# Fair sampling behind the steering threshold $V=1/2$

I want to know what the threshold $V=1/2$ for steering with a Werner state owes to fair sampling. My system is a model spin-1/2 point defect in a semiconductor, entangled with the polarisation of a photon it emits. Bob holds the defect spin and is trusted: his qubit measurements are characterised and give a result in every run. Alice holds the photon and is not trusted.

**Conventions.** The state is
$$W=V\,|\psi^-\rangle\langle\psi^-|+(1-V)\,\tfrac{1}{4}\mathbb 1,\qquad 0\le V\le 1 .$$
Alice is asked for a projective measurement along any unit vector $\mathbf a$ of the Bloch sphere and reports $x=\pm1$, or $x=0$ if no photon is detected. The detection probability $\eta>0$ depends neither on $\mathbf a$ nor on the photon's polarisation. Since $\langle(\mathbf a\cdot\boldsymbol\sigma)\otimes(\mathbf b\cdot\boldsymbol\sigma)\rangle=-V\,\mathbf a\cdot\mathbf b$ and both local states are maximally mixed, Bob's unnormalised conditional states are
$$\sigma_{\pm|\mathbf a}=\tfrac{\eta}{4}\left(\mathbb 1\mp V\,\mathbf a\cdot\boldsymbol\sigma\right),\qquad \sigma_{0|\mathbf a}=\tfrac{1-\eta}{2}\,\mathbb 1 .$$

A local hidden state model writes these as $\sigma_{x|\mathbf a}=\int d\mu(\lambda)\,p(x|\mathbf a,\lambda)\,\rho_\lambda$, where $\rho_\lambda$ has Bloch vector $\mathbf r_\lambda$ and $\mu$ is normalised. Steering means that no such model exists.

## Where the assumption enters

I multiply $\sigma_{x|\mathbf a}$ by $-x\,\mathbf a\cdot\boldsymbol\sigma$, take the trace and sum over $x$. The quantum side gives $\eta V$. With $D(\mathbf a,\lambda)=p(+|\mathbf a,\lambda)+p(-|\mathbf a,\lambda)$, the model side obeys
$$\eta V\le\int d\mu(\lambda)\,D(\mathbf a,\lambda)\,|\mathbf a\cdot\mathbf r_\lambda| .$$

Now I average over $\mathbf a$, uniformly on the sphere. Because $|\mathbf r_\lambda|\le1$, I may replace $|\mathbf a\cdot\mathbf r_\lambda|$ by $z=|\mathbf a\cdot\hat{\mathbf r}_\lambda|$, which is uniform on $[0,1]$.

Fair sampling says that, for each $\lambda$, $D$ does not depend on $\mathbf a$. Then $D$ leaves the average over axes, $\int_0^1 z\,dz=1/2$ remains, and $\int d\mu\,D=\eta$ cancels:
$$V\le\tfrac12 .$$
Perfect detection, $D=1$, is a special case. Discarding the empty runs and keeping this bound uses the same assumption.

## Dropping it

Without fair sampling, $\lambda$ may decide which questions get an answer. Let $\bar D(z)$ be the mean of $D$ over axes with the same $z$, and let $d(\lambda)=\int_0^1\bar D\,dz$. With $t=1-d$ and the step function $\theta$,
$$(z-t)\left[\bar D(z)-\theta(z-t)\right]\le0 .$$
Both $\bar D$ and $\theta(z-t)$ integrate to $d$, so integrating this inequality gives
$$\int_0^1 z\,\bar D\,dz\le\int_{1-d}^1 z\,dz=d-\frac{d^2}{2}.$$
The mean of $d$ over $\lambda$ is $\eta$, and the mean of $d^2$ is at least $\eta^2$. Therefore
$$V\le V_c=1-\frac{\eta}{2}=\frac12+\frac{1-\eta}{2}.$$
The first correction is half the loss $1-\eta$. There are no higher orders, provided a model reaches the bound.

One does. I draw a pure state with Bloch vector $\boldsymbol\lambda$ uniformly on the sphere. Alice reports $x=-\operatorname{sgn}(\mathbf a\cdot\boldsymbol\lambda)$ if $|\mathbf a\cdot\boldsymbol\lambda|>1-\eta$, and $x=0$ otherwise. Each cap has probability $\eta/2$ and mean Bloch vector $-x(1-\eta/2)\,\mathbf a$; the remaining band averages to zero. These are the required states at $V=V_c$. For smaller $V$, Alice flips her nonzero reports with probability
$$q=\tfrac12\left(1-V/V_c\right).$$
So, for all projective measurements with this loss, steering occurs if and only if $V>1-\eta/2$.

## Size for the defect and its photon

I assume a total photon detection efficiency $\eta=0.24$ per run and a visibility $V=0.85$.

| Quantity | Value |
|---|---|
| Threshold with fair sampling | 1/2 |
| Correction $(1-\eta)/2$ | 0.380 |
| Threshold without fair sampling | 0.880 |
| Efficiency to exceed at this $V$, $2(1-V)$ | 0.300 |

The correction reverses the verdict: $V$ lies above 1/2 but below $V_c$. The cap model with flip probability $q=0.0170$ reproduces all of Bob's conditional states, empty runs included.

How much visibility does steering require at a given detection efficiency, with and without fair sampling? The plot shows both thresholds against $\eta$ when Alice may be asked about all axes, and marks my assumed values $\eta=0.24$ and $V=0.85$. The thresholds meet only at $\eta=1$, and the marked point lies between them; at the same visibility it would cross $V_c$ at $\eta=0.300$.

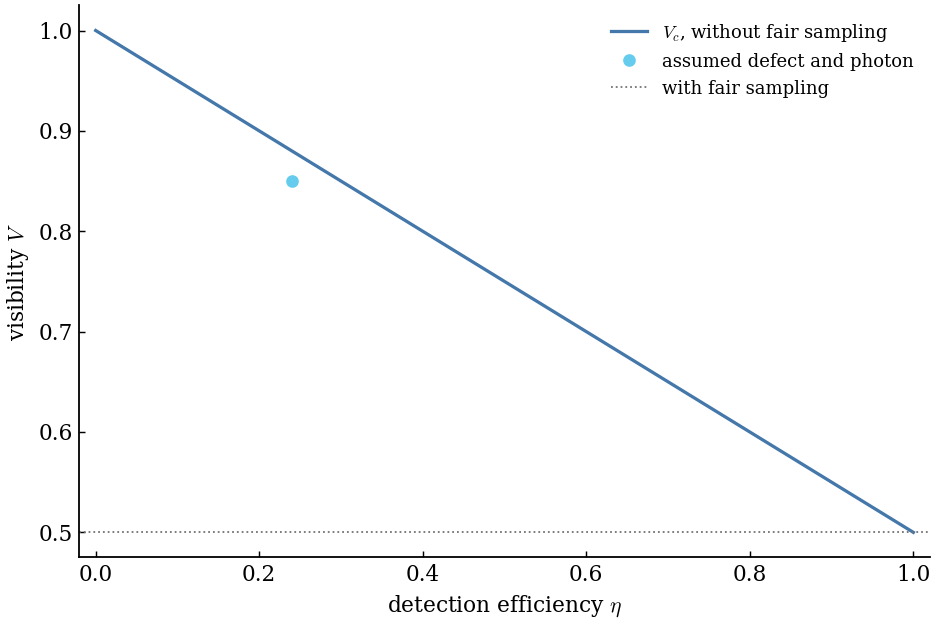

Raising $V$ can repair this if Alice is asked about all axes, but not if she is asked about two or three. With $n$ orthogonal axes and no loss, the Cauchy–Schwarz inequality bounds the mean correlation by $1/\sqrt n$. With loss, a model can pick one of the $n$ axes at random, prepare Bob's spin along it with a random sign, and answer only when that axis is asked. It imitates $V=1$ at efficiency $1/n$, and at any lower efficiency by withholding more answers. My assumed $\eta$ is below 1/3, so neither two nor three axes can demonstrate steering here, whatever the visibility.